# Electronic heat conduction: kinetic formula and Drude Lorenz number

## 1. Premises and conventions

I want the Lorenz number

$$L=\frac{\kappa}{\sigma T}$$

of an electron gas, where $\kappa$ is the electronic thermal conductivity at zero electric current, $\sigma$ the electrical conductivity at uniform temperature and $T$ the absolute temperature. My premises are these.

1. The electrons are independent, with density $n$, charge $-e$ ($e>0$) and kinetic energy $\varepsilon=mv^2/2$. There is no magnetic field.
2. Collisions occur at random at the rate $1/\tau$. The time $\tau$ depends neither on energy nor on temperature gradient or field.
3. An electron leaves a collision in a random direction, with the statistics of the local equilibrium.
4. Temperature gradient and electric field are weak and point along $x$. I keep terms of first order in them.

A prime on $T$ or $\mu$ means $d/dx$. The heat capacity $c_v$ is per unit volume, at constant $n$.

## 2. The kinetic formula from mean energies

For a first estimate I add a simplification: each electron carries the mean energy $u(T)$ belonging to the place of its last collision, and its speed is uncorrelated with that energy and has the same distribution everywhere.

Looking back from a given moment, the time $t$ since the last collision has the probability density $e^{-t/\tau}/\tau$, because the collision rate is constant. Its mean is

$$\int_0^\infty t\,\frac{e^{-t/\tau}}{\tau}\,dt=\tau .$$

An electron now at $x$ with velocity component $v_x$ last collided at $x-v_xt$. To first order in the gradient it carries

$$u\big(T(x-v_xt)\big)=u(T)-v_xt\,\frac{du}{dT}\,T'.$$

I multiply by $nv_x$ and average over $t$ and over velocities:

$$J_q=n\langle v_x\rangle u-n\langle v_x^2\rangle\,\tau\,\frac{du}{dT}\,T'.$$

The first term vanishes because directions are random. For the same reason there is no particle current in this model, so the energy flux is the heat flux at zero current. Isotropy gives $\langle v_x^2\rangle=\langle v^2\rangle/3$, and $n\,du/dT=c_v$. Comparing with $J_q=-\kappa T'$,

$$\boxed{\kappa=\tfrac13\,c_v\,\langle v^2\rangle\,\tau}$$

## 3. The electrical conductivity

At uniform temperature a field $\mathcal E$ accelerates each electron by $-e\mathcal E/m$. The velocity just after a collision averages to zero, and the mean time since that collision is $\tau$. The drift velocity is therefore $-e\mathcal E\tau/m$, and multiplying by $-en$ gives the current density $ne^2\tau\mathcal E/m$. Hence

$$\sigma=\frac{ne^2\tau}{m}.$$

Dividing the kinetic formula by $\sigma T$ removes $\tau$:

$$L=\frac{c_v\,m\langle v^2\rangle}{3ne^2T}.$$

What remains is to decide which $c_v$ and which $\langle v^2\rangle$ to insert.

## 4. Classical entries

For a classical gas, equipartition gives $u=\tfrac32k_BT$ per electron, so

$$c_v=\tfrac32nk_B,\qquad \langle v^2\rangle=\frac{3k_BT}{m}.$$

Inserting both,

$$L_{\rm cl}=\frac{1}{3ne^2T}\cdot\frac{3nk_B}{2}\cdot3k_BT=\frac32\left(\frac{k_B}{e}\right)^2 .$$

This is the Drude Lorenz number. Its value is 1.11 × 10⁻⁸ W Ω/K².

The weak point is the simplification of section 2. In a classical gas the energy is carried by the speed itself, so the two are correlated. I therefore redo the transport with the energy resolved, which also tells me what to insert for a Fermi gas.

## 5. Transport resolved in energy

I drop the simplification and keep premises 1 to 4. Local equilibrium is the Fermi function

$$f_0=\frac{1}{e^{(\varepsilon-\mu)/k_BT}+1},\qquad w(\varepsilon)\equiv-\frac{\partial f_0}{\partial\varepsilon}>0,$$

with local $\mu(x)$ and $T(x)$. The stationary Boltzmann equation with relaxation time $\tau$ reads

$$v_x\frac{\partial f}{\partial x}-\frac{e\mathcal E}{m}\frac{\partial f}{\partial v_x}=-\frac{f-f_0}{\tau}.$$

To first order I may put $f_0$ on the left. The chain rule gives

$$\frac{\partial f_0}{\partial x}=w\left[\mu'+\frac{\varepsilon-\mu}{T}T'\right],\qquad \frac{\partial f_0}{\partial v_x}=-mv_xw .$$

The deviation from equilibrium is therefore

$$f-f_0=-\tau v_xw\left[\mu'+e\mathcal E+\frac{\varepsilon-\mu}{T}T'\right].$$

It is odd in $v_x$, so it changes neither the local density nor the local energy density.

Let $g(\varepsilon)$ be the density of states per volume, both spins included. Averaging over directions replaces $v_x^2$ by $v^2/3$. I define

$$M_j=\frac{\tau}{3}\int_0^\infty g\,v^2(\varepsilon-\mu)^jw\,d\varepsilon .$$

The particle flux $J_n$ follows by weighting $f-f_0$ with $v_x$, and the heat flux $J_q$ by weighting it with $(\varepsilon-\mu)v_x$:

$$J_n=-M_0(\mu'+e\mathcal E)-M_1\frac{T'}{T},\qquad J_q=-M_1(\mu'+e\mathcal E)-M_2\frac{T'}{T}.$$

**Electrical conductivity.** With $T'=\mu'=0$ the charge current is $-eJ_n=e^2M_0\mathcal E$, so $\sigma=e^2M_0$. For the parabolic band $g\propto\varepsilon^{1/2}$ and $v^2=2\varepsilon/m$. Integrating by parts, with vanishing boundary terms,

$$M_0=\frac{2\tau}{3m}\int_0^\infty\varepsilon g\,w\,d\varepsilon=\frac{2\tau}{3m}\cdot\frac32\int_0^\infty g f_0\,d\varepsilon=\frac{n\tau}{m}.$$

This reproduces $\sigma=ne^2\tau/m$ at any ratio of $\mu$ to $k_BT$.

**Thermal conductivity.** Zero current requires $\mu'+e\mathcal E=-(M_1/M_0)\,T'/T$. Inserting this in $J_q$,

$$\kappa=\frac1T\left(M_2-\frac{M_1^2}{M_0}\right).$$

Dividing by $\sigma T=e^2M_0T$,

$$L=\frac{1}{e^2T^2}\left[\frac{M_2}{M_0}-\left(\frac{M_1}{M_0}\right)^2\right]=\left(\frac{k_B}{e}\right)^2\operatorname{Var}\!\left(\frac{\varepsilon}{k_BT}\right).$$

The variance is taken with the weight $gv^2w\propto\varepsilon^{3/2}w$. So $L$ measures the spread in energy of the electrons that carry the current.

## 6. The heat capacity in the same form

To compare with the kinetic formula I need $c_v$ written the same way. Define

$$N_j=\int_0^\infty g(\varepsilon-\mu)^jw\,d\varepsilon .$$

When the temperature changes at constant $n$,

$$\frac{\partial f_0}{\partial T}=w\left[\frac{\varepsilon-\mu}{T}+\frac{d\mu}{dT}\right].$$

Constant density requires $N_1/T+N_0\,d\mu/dT=0$. Since the number of electrons does not change, I can measure energy from $\mu$ when computing the change of the energy density:

$$c_v=\frac{N_2}{T}+N_1\frac{d\mu}{dT}=\frac1T\left(N_2-\frac{N_1^2}{N_0}\right).$$

The expressions for $\kappa$ and $c_v$ differ by the factor $\tau v^2/3$ inside the integrals. The kinetic formula holds when this factor can be taken outside.

## 7. The degenerate limit

Let $E_F$ be the value of $\mu$ at $T=0$, $T_F=E_F/k_B$ and $v_F^2=2E_F/m$. I take $T\ll T_F$.

With $y=(\varepsilon-\mu)/k_BT$, the weight $w\,d\varepsilon$ becomes $dy/[4\cosh^2(y/2)]$, which is even in $y$. Extending the lower limit to $-\infty$ costs terms of order $e^{-\mu/k_BT}$, up to powers of $\mu/k_BT$. The moments I need are

$$I_0=1,\qquad I_1=I_3=0,\qquad I_2=\int_{-\infty}^{\infty}\frac{y^2\,dy}{4\cosh^2(y/2)} .$$

Integrating $I_2$ by parts and expanding in powers of $e^{-y}$,

$$I_2=4\int_0^\infty\frac{y\,dy}{e^y+1}=4\sum_{s=1}^\infty\frac{(-1)^{s+1}}{s^2}=4\cdot\frac{\pi^2}{12}=\frac{\pi^2}{3}.$$

Let $H(\varepsilon)$ stand for either $g$ or $\tau gv^2/3$. Both are powers of $\varepsilon$, so each derivative at $\mu$ brings a factor of order $1/\mu$. A Taylor expansion about $\mu$ gives

$$\int H w\,d\varepsilon=H(\mu)\left[1+O(T^2/T_F^2)\right],$$

$$\int H(\varepsilon-\mu)w\,d\varepsilon=\frac{\pi^2}{3}(k_BT)^2H'(\mu)+\dots,$$

$$\int H(\varepsilon-\mu)^2w\,d\varepsilon=\frac{\pi^2}{3}(k_BT)^2H(\mu)\left[1+O(T^2/T_F^2)\right].$$

Here $H'$ is the derivative with respect to energy. The square of the first moment divided by the zeroth moment is smaller than the second moment by a factor of order $(k_BTH'/H)^2$, that is, of order $T^2/T_F^2$. The condition $d\mu/dT=-N_1/(N_0T)$ makes $d\mu/dT$ of order $k_BT/T_F$, so $\mu$ differs from $E_F$ by a relative amount of order $T^2/T_F^2$. To leading order, then,

$$c_v=\frac{\pi^2}{3}k_B^2T\,g(E_F),\qquad \kappa=\frac{\tau v_F^2}{3}\cdot\frac{\pi^2}{3}k_B^2T\,g(E_F)=\tfrac13c_vv_F^2\tau .$$

The kinetic formula is thus justified for the degenerate gas, with $v_F$ as the speed: the factor $v^2$ hardly varies over the energy window of width $k_BT$ in which $w$ is concentrated.

For the density of states I count two spin states per volume $(2\pi)^3$ of wave-vector space:

$$g(\varepsilon)=\frac{(2m)^{3/2}}{2\pi^2\hbar^3}\,\varepsilon^{1/2},\qquad n=\int_0^{E_F}g\,d\varepsilon=\frac{(2mE_F)^{3/2}}{3\pi^2\hbar^3}.$$

The ratio of the two is $g(E_F)=3n/(2E_F)$. Hence

$$c_v=\frac{\pi^2}{2}nk_B\frac{T}{T_F},\qquad v_F^2=\frac{2k_BT_F}{m},$$

and

$$\kappa=\frac13\cdot\frac{\pi^2}{2}nk_B\frac{T}{T_F}\cdot\frac{2k_BT_F}{m}\,\tau=\frac{\pi^2}{3}\frac{nk_B^2T\tau}{m}.$$

The Fermi temperature has dropped out. Dividing by $\sigma T$,

$$\boxed{L_{\rm deg}=\frac{\pi^2}{3}\left(\frac{k_B}{e}\right)^2}$$

with the value 2.44 × 10⁻⁸ W Ω/K².

## 8. The classical limit of the same integrals

I can now see what the mean-energy simplification does in a classical gas. For $\mu\to-\infty$ in units of $k_BT$, $f_0\to e^{(\mu-\varepsilon)/k_BT}$ and $w=f_0/k_BT$. With $z=\varepsilon/k_BT$:

- The heat capacity involves the variance of $z$ with weight $z^{1/2}e^{-z}$, a gamma distribution of shape $3/2$. Its variance is $3/2$. Since $N_0=n/k_BT$, this returns $c_v=\tfrac32nk_B$.
- The Lorenz number involves the variance of $z$ with weight $z^{3/2}e^{-z}$, a gamma distribution of shape $5/2$. Its variance is $5/2$.

Under premises 1 to 4 the classical gas therefore has $L=\tfrac52(k_B/e)^2$. The kinetic formula with separately averaged entries gives $3/5$ of that. The missing part comes from the correlation between speed and energy, which the factor $v^2$ inside the integral retains.

The variance formula of section 5 connects this classical limit with the degenerate one of section 7. The figure shows it as $L/(k_B/e)^2$ against $\mu/k_BT$, for the parabolic band and an energy-independent $\tau$, together with the degenerate value $\pi^2/3$ and the Drude value $3/2$. The energy-resolved result rises from $5/2$ on the classical side to $\pi^2/3$ on the degenerate side and lies above the Drude value throughout.

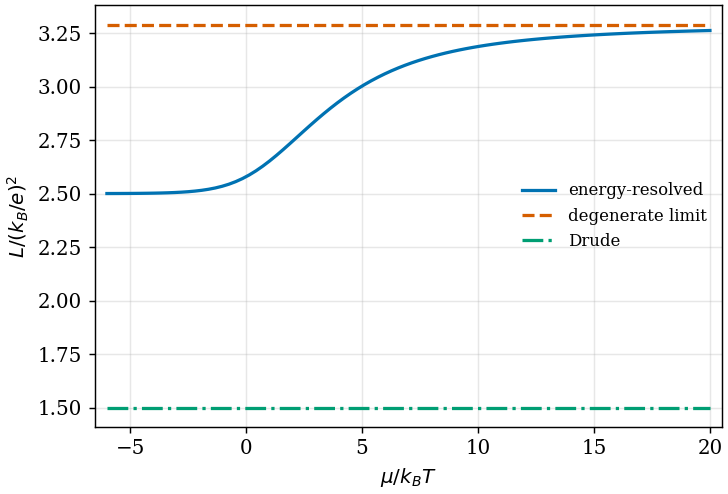

## 9. What cancels in the classical estimate

I compare the entries of section 4 with those of section 7, at the same $n$, $m$, $T$ and $\tau$:

$$\frac{c_v^{\rm cl}}{c_v^{\rm deg}}=\frac{3}{\pi^2}\frac{T_F}{T},\qquad \frac{\langle v^2\rangle_{\rm cl}}{v_F^2}=\frac32\,\frac{T}{T_F}.$$

For a degenerate metal the classical heat capacity is too large by a factor of order $T_F/T$, and the classical mean-square speed is smaller than the required $v_F^2$ by a factor of the same order. One error is proportional to $T_F/T$ and the other to its inverse, so their product does not depend on temperature:

$$\frac{L_{\rm cl}}{L_{\rm deg}}=\frac{3}{\pi^2}\cdot\frac32=\frac{9}{2\pi^2}.$$

This number is 0.456. The powers of $T_F/T$ cancel completely, while the numerical factor remains.

## 10. Illustration: a copper line at 300 K

I represent a copper line at 300 K by a model metal that obeys premises 1 to 4. I assume a Fermi energy of 7 eV, a relaxation time of 20 fs and the free-electron mass. The numbers below that depend on these parameters belong to the model.

The Fermi temperature is 8.12 × 10⁴ K, and the density formula of section 7 gives $n$ = 8.41 × 10²⁸ m⁻³. The Drude conductivity is $\sigma$ = 4.74 × 10⁷ S/m. The two sets of entries compare as follows.

| Quantity | Classical entries | Degenerate entries | Ratio |
|---|---|---|---|
| $c_v$ in J/(m³ K) | 1.74 × 10⁶ | 2.12 × 10⁴ | 82.3 |
| squared speed inserted in the kinetic formula ($\langle v^2\rangle$ classical, $v_F^2$ degenerate) in m²/s² | 1.36 × 10¹⁰ | 2.46 × 10¹² | 0.00554 |
| $\kappa$ in W/(m K) | 158 | 347 | 0.456 |
| $L$ in W Ω/K² | 1.11 × 10⁻⁸ | 2.44 × 10⁻⁸ | 0.456 |

The classical entries for the heat capacity and the squared speed are each wrong by a large factor, in opposite directions, and the conductivities differ by the factor $9/(2\pi^2)$.

As a check on the leading-order expansion, I evaluate the variance of section 5 numerically for this model with $\mu=E_F$. It agrees with $\pi^2/3$ to within one part in a thousand. The model line therefore has an electronic thermal conductivity of 347 W/(m K) and a Lorenz number of 2.44 × 10⁻⁸ W Ω/K².